An electron can cross an insulating barrier in two shorter jumps if a trap inside the barrier offers it a place to stop. It first tunnels from electrode 1 into the trap, a distance $x$, and then from the trap into electrode 2, a distance $d-x$, where $d$ is the barrier thickness. If electrode 1 always has an electron ready at the trap's energy and electrode 2 always has room for one, the average times for the two steps add:

$$\frac{1}{R}=\frac{1}{P_1}+\frac{1}{P_2},\qquad P_1\propto e^{-2\kappa x},\qquad P_2\propto e^{-2\kappa(d-x)}.$$

Here $R$ is the flux, and $P_1$ and $P_2$ are the rates of the two steps. The constant $\kappa$ describes how the electron's wave decays in the barrier, as $e^{-\kappa y}$ over a distance $y$. The rates follow the square of the wave, hence the factor 2.

The curves below were calculated for a one-dimensional model with a rectangular barrier and a single trap level. The height of the barrier is not marked anywhere, yet it can be recovered from the drawing.

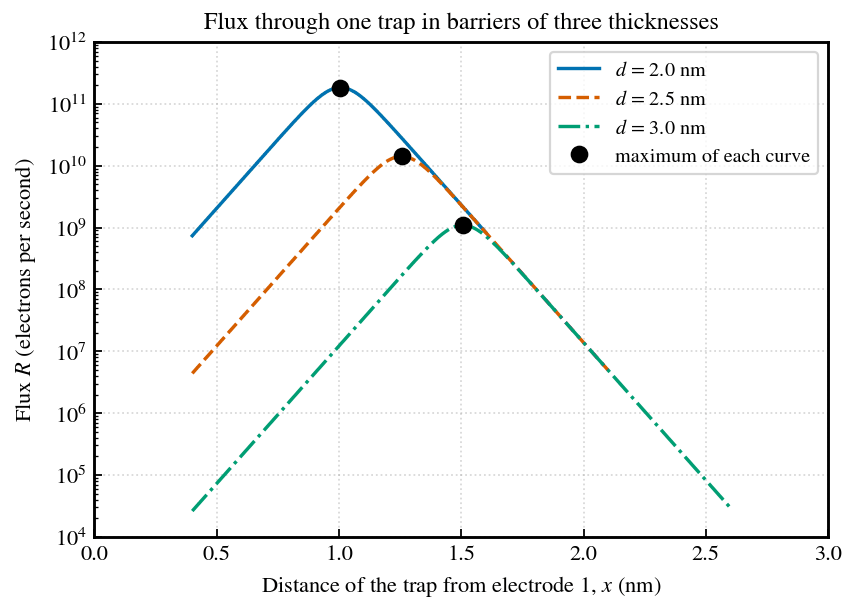

Start on the right, where the three curves run together into one line. There the barrier thickness has dropped out of the problem. The trap lies far from electrode 1 and closer to electrode 2, so nearly all the time is spent waiting for the first jump. The length of that jump is $x$, whatever the thickness of the barrier behind it. On this flank $R\approx P_1$, and the straight line on the logarithmic axis is the exponential $e^{-2\kappa x}$ itself.

Its steepness therefore measures $\kappa$. Follow the teal curve from $x=2.0$ nm to $x=2.5$ nm, well clear of the rounded top, and count the decades it falls. Double the count to get the slope $s$ in decades per nanometre. Since one decade is a factor $e^{2.303}$,

$$2\kappa = 2.303\,s\ \text{nm}^{-1}.$$

The barrier height $\Phi$, measured from the trap level to the barrier top, follows from

$$\Phi=\frac{\hbar^2\kappa^2}{2m}.$$

The electron mass in this model is half the free-electron mass, which makes $\hbar^2/2m=0.0762$ eV nm². Putting the pieces together gives a working rule:

$$\Phi\approx 0.10\,s^2\ \text{eV}.$$

Insert your slope and keep the result for comparison.

The black dots offer a second route. At each maximum the two steps take equally long, and the trap sits almost exactly in the middle. When the barrier grows from 2.0 to 3.0 nm, each jump therefore becomes only 0.5 nm longer, and the flux at the dot falls by a factor $e^{2\kappa\times0.5\,\text{nm}}$. The dots stand at about $1.8\times10^{11}$ and $1.1\times10^{9}$ electrons per second, so

$$\kappa\approx\frac{\ln 164}{1.0\ \text{nm}}\approx5.1\ \text{nm}^{-1},\qquad \Phi\approx0.0762\times5.1^2\approx2.0\ \text{eV}.$$

Your value from the flank should agree to within about a tenth of an electronvolt or two. One route moved the trap in a fixed barrier; the other thickened the barrier and kept the trap at its best position. Both used only ratios of fluxes, so the unknown factors in front of the exponentials cancelled.

The same $\kappa$ also tells you about electrons that cross without stopping. Their transmission varies as $e^{-2\kappa d}$, because the whole added thickness lengthens their single jump. An extra nanometre, which lowers the dots by a factor of 164, lowers this direct transmission by $164^2$, or about 27 000. The trap's advantage thus grows with thickness: its best flux pays for each added nanometre with only the square root of the direct penalty.